# Quantum form of the Nyquist theorem

An impedance $Z(f)$ in equilibrium at temperature $T$ has the symmetrised one-sided voltage noise

$$S_V(f)=2hf\,\mathrm{Re}Z(f)\,\coth\frac{hf}{2kT},$$

and the largest net power per unit bandwidth that it can deliver to a load is

$$p(f)=\frac{hf}{e^{hf/kT}-1},$$

reached when the load is matched and at zero temperature. The two results are derived in turn. The first follows from linear response and thermal equilibrium, the second from the first and a power balance that includes the noise of the load.

## Premises and conventions

1. The element has two terminals and a Hamiltonian $H_0$. Its state is $\rho=e^{-H_0/kT}/\mathrm{Tr}\,e^{-H_0/kT}$.
2. A current source $I(t)$ at the terminals changes the Hamiltonian to $H=H_0-\Phi I(t)$. The Hermitian operator $\Phi$ is the flux at the terminals, and the voltage is its rate of change.
3. Time-dependent operators evolve under $H_0$, so $V(t)=e^{iH_0t/\hbar}Ve^{-iH_0t/\hbar}$. Brackets $\langle\cdot\rangle$ without further mark are averages over $\rho$.
4. The response function $z(\tau)$ defined below is continuous and integrable, and it vanishes at large $|\tau|$.
5. Signals vary as $e^{-i\omega t}$ with $\omega=2\pi f$. The engineering convention $e^{j\omega t}$ replaces $Z$ by its complex conjugate and leaves $\mathrm{Re}Z$ unchanged.

The voltage operator is

$$V=\frac{i}{\hbar}[H,\Phi]=\frac{i}{\hbar}[H_0,\Phi],$$

because $\Phi$ commutes with itself. Its equilibrium mean vanishes: $\rho$ commutes with $H_0$, so $\mathrm{Tr}(\rho[H_0,\Phi])=0$.

The two-sided spectrum with fixed operator order is

$$\mathcal S(\omega)=\int_{-\infty}^{\infty}d\tau\,e^{i\omega\tau}\langle V(\tau)V(0)\rangle .$$

The inverse transform at $\tau=0$ gives $\langle V^2\rangle=\int_{-\infty}^{\infty}\mathcal S(\omega)\,d\omega/2\pi$ whenever this integral converges. Folding negative frequencies onto positive ones defines the symmetrised one-sided spectrum

$$S_V(f)=\mathcal S(2\pi f)+\mathcal S(-2\pi f),\qquad f>0 .$$

## Step 1: the impedance as a commutator

In the interaction picture the density operator obeys

$$\frac{d\rho_I}{dt}=\frac{i}{\hbar}I(t)\,[\Phi(t),\rho_I].$$

To first order in $I$, $\rho_I$ on the right is replaced by $\rho$. Integrating from the distant past, multiplying by $V(t)$ and taking the trace gives

$$\langle V\rangle_t=\frac{i}{\hbar}\int_{-\infty}^{t}dt'\,I(t')\,\mathrm{Tr}\big(V(t)[\Phi(t'),\rho]\big).$$

Cyclic permutation turns the trace into $\langle[V(t),\Phi(t')]\rangle$. Since $\rho$ is stationary, this depends on $\tau=t-t'$ alone. Hence

$$\langle V\rangle_t=\int_0^\infty d\tau\,z(\tau)\,I(t-\tau),\qquad z(\tau)=\frac{i}{\hbar}\langle[V(\tau),\Phi(0)]\rangle .$$

For a current proportional to $e^{-i\omega t}$ the ratio of voltage to current is

$$Z(\omega)=\int_0^\infty d\tau\,z(\tau)\,e^{i\omega\tau}.$$

## Step 2: from the impedance to the voltage spectrum

The formula for $z(\tau)$ also defines it at negative $\tau$. Stationarity allows the time shift $\langle[V(\tau),\Phi(0)]\rangle=\langle[V(0),\Phi(-\tau)]\rangle$. Differentiating, with $d\Phi(-\tau)/d\tau=-V(-\tau)$, and shifting back gives

$$z'(\tau)=-\frac{i}{\hbar}\langle[V(\tau),V(0)]\rangle .$$

Two properties follow.

- $z$ is real, because the commutator of two Hermitian operators is anti-Hermitian and its mean is imaginary.
- $z$ is even, because $\langle[V(-\tau),V(0)]\rangle=\langle[V(0),V(\tau)]\rangle=-\langle[V(\tau),V(0)]\rangle$, which makes $z'$ odd.

For a real and even $z$, the integral over negative $\tau$ is the complex conjugate of the integral over positive $\tau$. Therefore

$$\int_{-\infty}^{\infty}d\tau\,z(\tau)e^{i\omega\tau}=Z(\omega)+Z^*(\omega)=2\,\mathrm{Re}Z(\omega).$$

Now transform the equation for $z'$. On the left, integration by parts has no boundary terms by premise 4 and gives $-2i\omega\,\mathrm{Re}Z$. On the right, the first half of the commutator gives $\mathcal S(\omega)$. In the second half, $\langle V(0)V(\tau)\rangle=\langle V(-\tau)V(0)\rangle$, so its transform is $\mathcal S(-\omega)$. Thus

$$-2i\omega\,\mathrm{Re}Z(\omega)=-\frac{i}{\hbar}\big[\mathcal S(\omega)-\mathcal S(-\omega)\big],$$

$$\mathcal S(\omega)-\mathcal S(-\omega)=2\hbar\omega\,\mathrm{Re}Z(\omega).$$

The resistance fixes the difference of the two spectra. Temperature enters through their ratio.

## Step 3: the ratio fixed by equilibrium

Let $|n\rangle$ be the eigenstates of $H_0$ with energies $E_n$ and thermal probabilities $p_n\propto e^{-E_n/kT}$. Inserting a complete set of states gives

$$\mathcal S(\omega)=2\pi\hbar\sum_{n,m}p_n|V_{nm}|^2\,\delta(\hbar\omega-E_m+E_n).$$

For $\omega>0$ this sum contains transitions in which the element gains $\hbar\omega$. In $\mathcal S(-\omega)$ it loses $\hbar\omega$.

Exchange the labels $n$ and $m$ in $\mathcal S(-\omega)$. The delta function then again requires $E_m=E_n+\hbar\omega$, while the probability is $p_m=p_ne^{-\hbar\omega/kT}$. Since $|V_{mn}|=|V_{nm}|$,

$$\mathcal S(-\omega)=e^{-\hbar\omega/kT}\,\mathcal S(\omega).$$

## Step 4: the voltage noise

Set $x=\hbar\omega/kT=hf/kT$ with $f>0$. The difference and the ratio are two linear equations for the two spectra, with the solution

$$\mathcal S(\omega)=\frac{2hf\,\mathrm{Re}Z}{1-e^{-x}},\qquad
\mathcal S(-\omega)=\frac{2hf\,\mathrm{Re}Z}{e^{x}-1}.$$

Their sum contains

$$\frac{1}{1-e^{-x}}+\frac{1}{e^x-1}=\frac{e^x+1}{e^x-1}=\coth\frac{x}{2},$$

and therefore

$$\boxed{S_V(f)=2hf\,\mathrm{Re}Z(f)\coth\frac{hf}{2kT}}$$

With $n(f,T)=1/(e^{hf/kT}-1)$, the same result reads

$$S_V=4\,\mathrm{Re}Z\left[hf\,n(f,T)+\frac{hf}{2}\right].$$

At zero temperature $\mathcal S(-\omega)$ vanishes, while $S_V$ keeps the value $2hf\,\mathrm{Re}Z$. This remainder comes entirely from the part in which the element gains energy.

### Check of the prefactor on an LC mode

Take $H_0=q^2/2C+\Phi^2/2L$ with $[\Phi,q]=i\hbar$ and $\Omega=1/\sqrt{LC}$. Then $V=q/C$, and the equations of motion give $V(\tau)=V\cos\Omega\tau-\Omega\Phi\sin\Omega\tau$. With $[V,\Phi]=-i\hbar/C$, the response is $z(\tau)=\cos(\Omega\tau)/C$.

This function does not decay. Multiply it by $e^{-\epsilon|\tau|}$ and let $\epsilon\to0$ after the transform, so that the spectra are read as distributions. For $\omega>0$ this gives $\mathrm{Re}Z=(\pi/2C)\,\delta(\omega-\Omega)$. The noise formula then yields

$$\langle V^2\rangle=\int_0^\infty\frac{d\omega}{2\pi}\,2\hbar\omega\,\mathrm{Re}Z\,\coth\frac{\hbar\omega}{2kT}=\frac{\hbar\Omega}{2C}\coth\frac{\hbar\Omega}{2kT}.$$

Directly, half the mean energy of each oscillator level is stored in $CV^2/2$, so $C\langle V^2\rangle$ is the mean energy:

$$C\langle V^2\rangle=\hbar\Omega\,\frac{\sum_{n\ge0}(n+\tfrac12)e^{-n\hbar\Omega/kT}}{\sum_{n\ge0}e^{-n\hbar\Omega/kT}}=\frac{\hbar\Omega}{2}\coth\frac{\hbar\Omega}{2kT}.$$

The two calculations agree.

## Step 5: the power delivered to a load

Connect the element to a load $Z_L$ at temperature $T_L$. The power balance uses these further premises:

- Both elements are linear, so each is represented by its impedance in series with a noise voltage operator, $E$ for the source and $E_L$ for the load.
- $E$ and $E_L$ are uncorrelated, and each has the equilibrium spectrum of Step 4 at its own temperature.
- $\mathrm{Re}Z>0$ and $\mathrm{Re}Z_L>0$.
- The power entering the load is the mean of $\tfrac12(VI+IV)$, with $I$ flowing from source to load.

At each frequency the loop equations are $V=E-ZI=E_L+Z_LI$. They give

$$I=\frac{E-E_L}{Z+Z_L},\qquad V=\frac{Z_LE+ZE_L}{Z+Z_L}.$$

If a noise voltage with spectrum $S$ produces $V$ with transfer factor $G_V$ and $I$ with transfer factor $G_I$, it contributes $\mathrm{Re}(G_VG_I^*)\,S$ to the power per unit bandwidth. For $E$ the factor is $\mathrm{Re}Z_L/|Z+Z_L|^2$. For $E_L$ it is $-\mathrm{Re}Z/|Z+Z_L|^2$, where the minus sign means that this power flows back into the source. The net power density entering the load is

$$p_{\rm net}=\frac{\mathrm{Re}Z_L\,S_E-\mathrm{Re}Z\,S_{E_L}}{|Z+Z_L|^2}.$$

Insert $S_E=4\,\mathrm{Re}Z\,hf[n(f,T)+\tfrac12]$ and the corresponding expression for the load. The two halves cancel:

$$p_{\rm net}=M\,hf\,[n(f,T)-n(f,T_L)],\qquad M=\frac{4\,\mathrm{Re}Z\,\mathrm{Re}Z_L}{|Z+Z_L|^2}.$$

The zero-point term of the source sends $M\,hf/2$ into the load, and that of the load sends the same amount back. This holds for every pair of impedances within the premises.

The matching factor can be rewritten as

$$M=1-\frac{|Z_L-Z^*|^2}{|Z+Z_L|^2}.$$

Its maximum is therefore 1, reached at $Z_L=Z^*$. The occupation $n(f,T_L)$ is positive for $T_L>0$ and tends to zero as $T_L\to0$. A matched load at zero temperature thus receives the largest net power density,

$$\boxed{p(f)=hf\,n(f,T)=\frac{hf}{e^{hf/kT}-1}}$$

## Low-frequency form

Expanding in $x=hf/kT$ gives

$$\frac{S_V}{4kT\,\mathrm{Re}Z}=\frac{x}{2}\coth\frac{x}{2}=1+\frac{x^2}{12}+O(x^4),$$

$$\frac{p}{kT}=\frac{x}{e^x-1}=1-\frac{x}{2}+O(x^2).$$

Both results tend to their classical values, $4kT\,\mathrm{Re}Z$ and $kT$. The symmetrised voltage noise departs from its classical value at second order and upwards. The deliverable power departs at first order and downwards.

The voltage noise starts out flat and then climbs towards the zero-point line $x/2$, while the deliverable power falls from the outset and tends to zero. Both are plotted against $x=hf/kT$ as ratios to their classical values, which depend on no other parameter. At every $x$ the two curves are separated by exactly the zero-point term $x/2$.

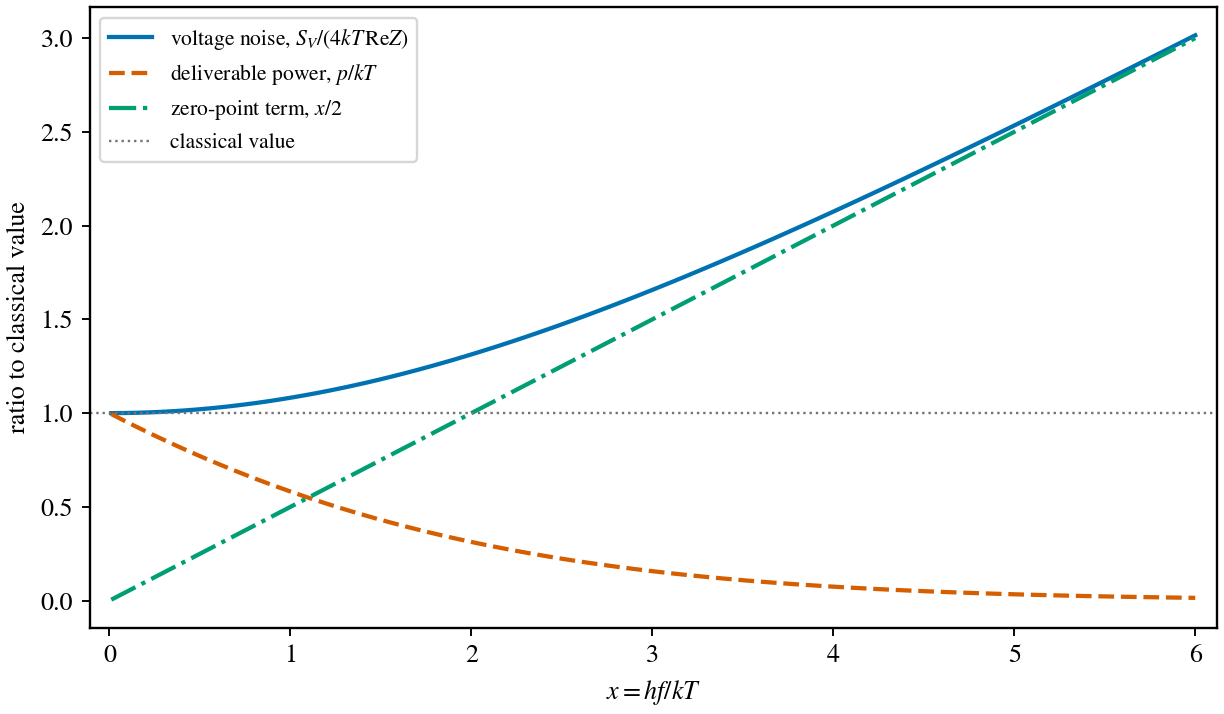

## Numerical illustration: an InP amplifier input at 670 GHz

Consider the passive input network of an InP amplifier at 300 K, disconnected from the biased transistor and in equilibrium. The model is a resistor of assumed value 50 Ω in parallel with a pad capacitor. The pad is a square of assumed side 10 µm above an InP layer of assumed thickness 5 µm.

The static dielectric constant of InP is 12.34 (compiled value for 300 K, Rakita 2019). The model assumes that this value applies at the operating frequency, without dielectric loss, and that the field between the plates is uniform. With $A$ the pad area and $d$ the layer thickness, the capacitance is

$$C=\frac{\varepsilon_r\varepsilon_0A}{d},$$

which equals 2.19 × 10⁻¹⁵ F. The impedance is $Z=R/(1-i\omega RC)$, so

$$\mathrm{Re}Z=\frac{R}{1+(\omega RC)^2},$$

which equals 41.3 Ω.

The quantum energy $hf$ is 2.77 meV and the thermal energy $kT$ is 25.9 meV, so $x$ = 0.107. The two results become:

- **Voltage noise:** $S_V$ = 6.84 × 10⁻¹⁹ V²/Hz. This exceeds $4kT\,\mathrm{Re}Z$ by 0.096 %.
- **Deliverable power density:** $p$ = 3.92 × 10⁻²¹ W/Hz. This is below $kT$ by 5.26 %.

The matched load is a resistor $R$ in parallel with an inductance $L=1/(\omega^2C)$, equal to 2.58 × 10⁻¹¹ H. Its admittance $1/R+i\omega C$ is the complex conjugate of the source admittance at this frequency.

Expressed as temperatures, $S_V/(4k\,\mathrm{Re}Z)$ is 300.3 K and $p/k$ is 284.2 K. Their difference is $hf/2k$ = 16.1 K, the zero-point contribution that the load returns in full. The voltage noise depends on the assumed network through $\mathrm{Re}Z$, whereas the deliverable power density depends on frequency and temperature alone.